\section{Salt rejection in reverse osmosis: does the water carry salt?}

The solution-diffusion rejection $R=J/(J+B)$ tends to 1 as the water flux $J$ grows. This limit rests on the assumption that salt crosses the membrane by diffusion, with no share carried along by the water. If the water carries a small share, the rejection tends to a value below 1, and the salt passage $S=1-R$ gains a term that is derived here. The setting is sodium chloride in a brackish feed on a polyamide membrane, treated as a uniform model layer.

\subsection{Conventions and the uncoupled result}

Fluxes are positive from feed to permeate. $J$ is the volume flux of water, $c_m$ the salt concentration in the feed solution at the membrane surface, and $c_p$ that in the permeate. The intrinsic rejection is $R=1-c_p/c_m$, and the passage is $S=c_p/c_m$. In steady state the permeate consists of what has crossed the membrane, so the salt flux is
\begin{equation}
J_s = J c_p .
\label{eq:permeate}
\end{equation}
Without coupling, $J_s=B(c_m-c_p)$ with a constant salt permeability $B$. Equating the two expressions and dividing by $c_m$ gives $JS=B(1-S)$, hence
\begin{equation}
S_0=\frac{B}{J+B},\qquad R_0=\frac{J}{J+B}.
\label{eq:uncoupled}
\end{equation}

\subsection{Where the assumption enters}

Let $x$ run from 0 at the feed face to $L$ at the permeate face. Let $c(x)$ be the concentration of an outside solution that would be in equilibrium with the membrane at $x$, so that $c(0)=c_m$ and $c(L)=c_p$. The local salt flux with coupling is taken as
\begin{equation}
J_s=-P\frac{dc}{dx}+\varepsilon J c,\qquad \varepsilon=1-\sigma,
\label{eq:local}
\end{equation}
with constant local permeability $P=BL$ and constant reflection coefficient $\sigma$, where $0<\varepsilon<1$. The first term is diffusion and the second is salt carried by the water. The law $J_s=B(c_m-c_p)$ follows from setting $\varepsilon=0$ and integrating over $x$. The assumption therefore enters in the salt flux, before the permeate balance is used.

The same coefficient appears in the water flux,
\begin{equation}
J=A\,p_n,\qquad p_n=\Delta p-\sigma\,\Delta\pi ,
\label{eq:water}
\end{equation}
where $A$ is the water permeability, $\Delta p$ the applied pressure difference, $\Delta\pi$ the osmotic pressure difference between the solutions at the two faces, and $p_n$ the net driving pressure. The comparison below holds $p_n$ fixed, which fixes $J$.

\subsection{The first correction}

In steady state $J_s$ does not depend on $x$. Averaging Eq.~(\ref{eq:local}) over the thickness and using Eq.~(\ref{eq:permeate}) gives
\begin{equation}
J c_p = B(c_m-c_p)+\varepsilon J\bar c,\qquad
\bar c=\frac1L\int_0^L c\,dx .
\label{eq:average}
\end{equation}
The last term already contains a factor $\varepsilon$, so to first order $\bar c$ is needed at $\varepsilon=0$. There the gradient is constant, the profile is a straight line, and $\bar c=(c_m+c_p)/2$ with $c_p=S_0c_m$. Dividing by $c_m$,
\begin{equation}
(J+B)S = B+\tfrac12\,\varepsilon J(1+S_0)+O(\varepsilon^2).
\end{equation}
Since $J/(J+B)=1-S_0$, this becomes
\begin{equation}
S=S_0+\frac{\varepsilon}{2}\left(1-S_0^2\right)+O(\varepsilon^2).
\label{eq:first}
\end{equation}
The rejection falls by the same amount. Relative to the uncoupled passage, the first-order correction is
\begin{equation}
\frac{\delta S}{S_0}=\frac{\varepsilon}{2}\left(\frac1{S_0}-S_0\right).
\label{eq:relative}
\end{equation}
The bracket increases as $S_0$ decreases. At given $\varepsilon$, the better the uncoupled membrane rejects salt, the larger the relative correction to its passage.

\subsection{Closed form and the limit of high flux}

Equation~(\ref{eq:local}) with $J_s=Jc_p$ is linear in $c$. Its solution with $c(0)=c_m$ is
\begin{equation}
c(x)=\frac{c_p}{\varepsilon}+\left(c_m-\frac{c_p}{\varepsilon}\right)e^{\varepsilon Jx/P}.
\end{equation}
Setting $c(L)=c_p$ and solving for $c_p/c_m$ yields
\begin{equation}
S=\frac{\varepsilon}{1-(1-\varepsilon)e^{-\varepsilon J/B}} .
\label{eq:closed}
\end{equation}
Expanding this at fixed $J/B$ reproduces Eq.~(\ref{eq:first}). The denominator rises with $J$, so $S$ falls and $R$ rises with net driving pressure, as in the uncoupled case. The limit is different:
\begin{equation}
\lim_{J\to\infty}R=1-\varepsilon=\sigma .
\end{equation}

The first-order formula gives $S\to\varepsilon/2$ in this limit, half the value from Eq.~(\ref{eq:closed}). The reason is the profile. By Eq.~(\ref{eq:average}), $S\to\varepsilon$ requires $\bar c\to c_m$: the flow fills the layer with salt at the feed-side level, while the straight line has a mean near $c_m/2$ when $S_0$ is small. 

The limit of high flux is illustrated by plotting the passage $S$ against $J/B$, with an assumed coupling $\varepsilon$ of 0.002 held fixed. The three curves nearly coincide at the low end of the range. As $J/B$ grows, the closed form levels off at $\varepsilon$ and the first-order formula approaches $\varepsilon/2$, while the uncoupled passage keeps falling.

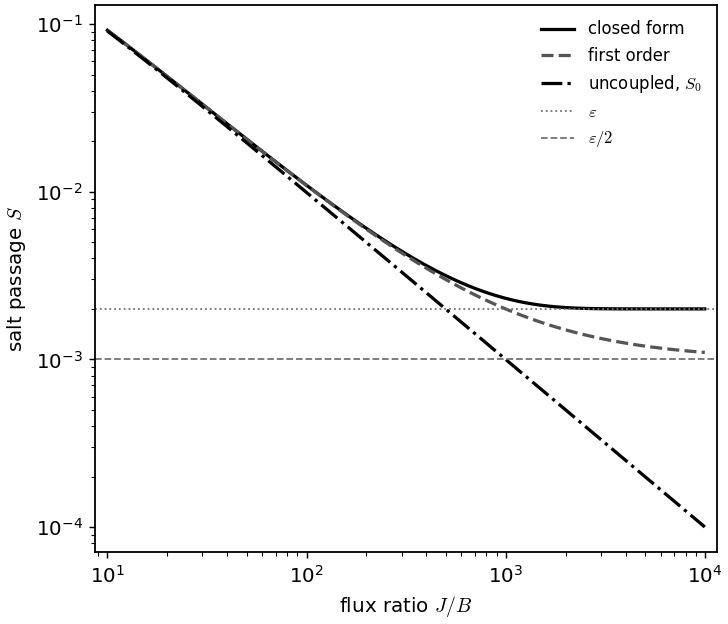

\subsection{Size in the brackish-water setting}

The model membrane has an assumed water permeability $A$ of 10 $\mu$m\,s$^{-1}$\,MPa$^{-1}$, an assumed salt permeability $B$ of 0.1 $\mu$m\,s$^{-1}$ and an assumed coupling $\varepsilon$ of 0.002. The feed-side concentration is 30 mol\,m$^{-3}$ and the net driving pressure is 1 MPa. The results belong to this model.

The water flux is 10 $\mu$m\,s$^{-1}$, so $J/B$ is 100. Equation~(\ref{eq:uncoupled}) gives a passage of 0.9901\,\%. The first correction adds 0.100 percentage points, which is 10.1\,\% of the uncoupled passage. The rejection drops from 99.01\,\% to 98.91\,\%. In the permeate, the salt concentration rises from 0.297 to 0.327 mol\,m$^{-3}$. The relative change in the salt concentration of the permeate is more than ten times the relative change in the rejection.

The table repeats the calculation at other net driving pressures, with the same $A$, $B$ and $\varepsilon$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p_n$ (MPa) & $J/B$ & $S_0$ (\%) & $S$, first order (\%) & $S$, closed form (\%) \\
\hline
0.5 & 50 & 1.961 & 2.061 & 2.062 \\
1 & 100 & 0.9901 & 1.090 & 1.093 \\
2 & 200 & 0.4975 & 0.5975 & 0.6042 \\
4 & 400 & 0.2494 & 0.3494 & 0.3626 \\
\hline
\end{tabular}
\end{center}

At 1 MPa the first-order term supplies 96.7\,\% of the full correction. At 4 MPa it supplies 88.3\,\%, and the full correction has grown to 45.4\,\% of the uncoupled passage.

Because $\varepsilon$ is assumed, the reverse question is useful: how small must it be for the uncoupled formula to serve? For a first-order correction of at most a fraction $f$ of $S_0$, Eq.~(\ref{eq:relative}) requires
\begin{equation}
\varepsilon\le\frac{2f}{1/S_0-S_0}.
\end{equation}
With $f$ set to 1\,\% and a net driving pressure of 1 MPa, the bound on $\varepsilon$ is 0.0198\,\%.

\subsection{What changes in the applied pressure}

Holding $p_n$ fixed does not hold $\Delta p$ fixed. For fully dissociated sodium chloride in an ideal dilute solution, van 't Hoff's law gives $\Delta\pi=2R_gT(c_m-c_p)$, with gas constant $R_g$ and temperature $T$. Equation~(\ref{eq:water}) then gives
\begin{equation}
\Delta p=p_n+2(1-\varepsilon)R_gTc_m(1-S).
\end{equation}
Coupling lowers both factors $1-\varepsilon$ and $1-S$, so the same water flux needs less applied pressure. At 298 K and 1 MPa net, the closed form for $S$ gives a reduction of 0.448 kPa from an uncoupled value of 1147 kPa.